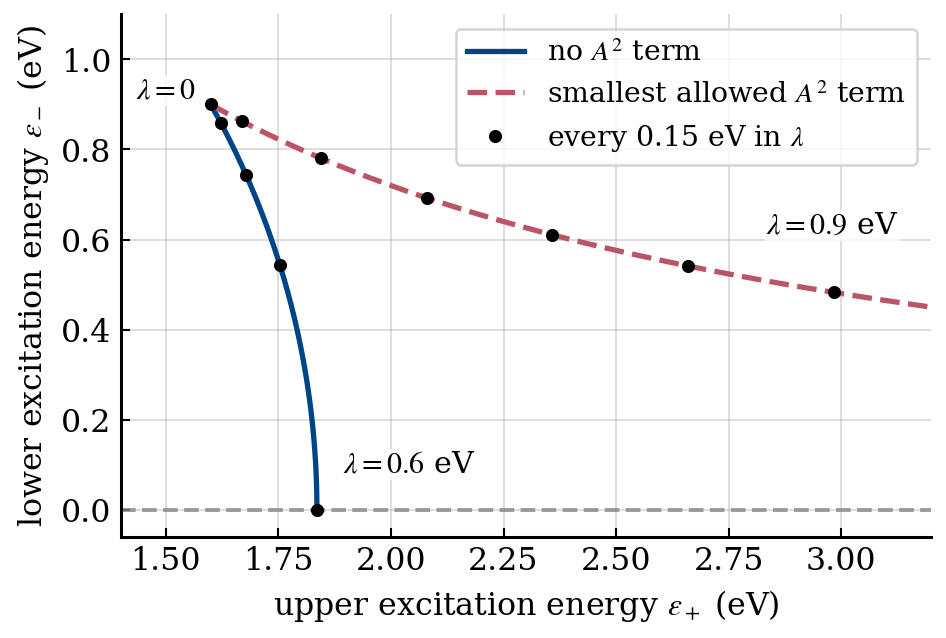

**Claim:** *If stronger coupling to light keeps lowering the lower excitation energy, enough coupling will bring it to zero.*

The blue curve behaves exactly this way. It belongs to the Dicke model: very many identical two-level molecules, here with excitation energy $\omega_0=0.9$ eV, share one cavity mode of energy $\omega=1.6$ eV. The collective coupling is $\lambda$. From one black dot to the next, $\lambda$ grows by the same amount, yet the drops get longer, and the last one ends on the zero line. There the unexcited state loses its stability and the superradiant phase begins.

The dashed curve limits the claim. Follow its dots to the right: the lower energy falls at every step, but after the first few steps the drops get shorter. Now choose any two of these dots and multiply the two coordinates of each. Within reading accuracy, both products equal the one at the common starting point, $1.6\times0.9=1.44$ eV². The dashed curve is a hyperbola, so the lower energy can fall for ever without reaching zero at any finite coupling.

What holds the product fixed is the energy $D(a+a^\dagger)^2$, where $a$ removes a photon from the mode. It comes from the square of the vector potential and stiffens the field oscillator. For the two coupled oscillators,

$$\varepsilon_+^2\varepsilon_-^2=\omega^2\omega_0^2+4\omega\omega_0\,(\omega_0D-\lambda^2).$$

Without $D$, the coupling eats up the product until nothing is left. For electrons bound in separate molecules and coupled to a uniform field in the standard way, a sum rule demands $D\ge\lambda^2/\omega_0$. The bracket then can't be negative. The dashed curve takes the smallest allowed value, which applies when the one retained transition exhausts the sum rule.

**Estimating $D$ from the figure**

The strength $D$ has no axis here, but two energies are enough to find it. The squares of the excitation energies obey

$$\varepsilon_+^2+\varepsilon_-^2=\omega^2+\omega_0^2+4\omega D,$$

so the squared distance of a point from the origin $(0,0)$, which lies outside the frame, measures $D$. Along the blue curve that distance never changes: it is an arc of a circle, stretched by the unequal axis scales.

Go to the dashed-curve dot below the label $\lambda=0.9$ eV. Read its two energies, square them and add. Subtract the starting value, $1.6^2+0.9^2=3.37$ eV², and divide by $4\omega=6.4$ eV. You should land near 0.9 eV, more than half the energy of the bare cavity mode. The coupling printed beside the dot gives a separate check: $\lambda^2/\omega_0=0.81/0.9=0.9$ eV.

The same two rules reach beyond the frame. Suppose the lower energy is to fall to 0.30 eV, a third of its starting value, along the dashed curve:

- The constant product puts the upper energy at $1.44/0.30=4.8$ eV.
- The sum of squares then gives $D=(4.8^2+0.30^2-3.37)/6.4\approx3.1$ eV.
- The required coupling is $\lambda=\sqrt{\omega_0D}\approx1.7$ eV.

That coupling exceeds the energy of the bare mode itself, and it is nearly three times the value at which the blue curve has already reached zero.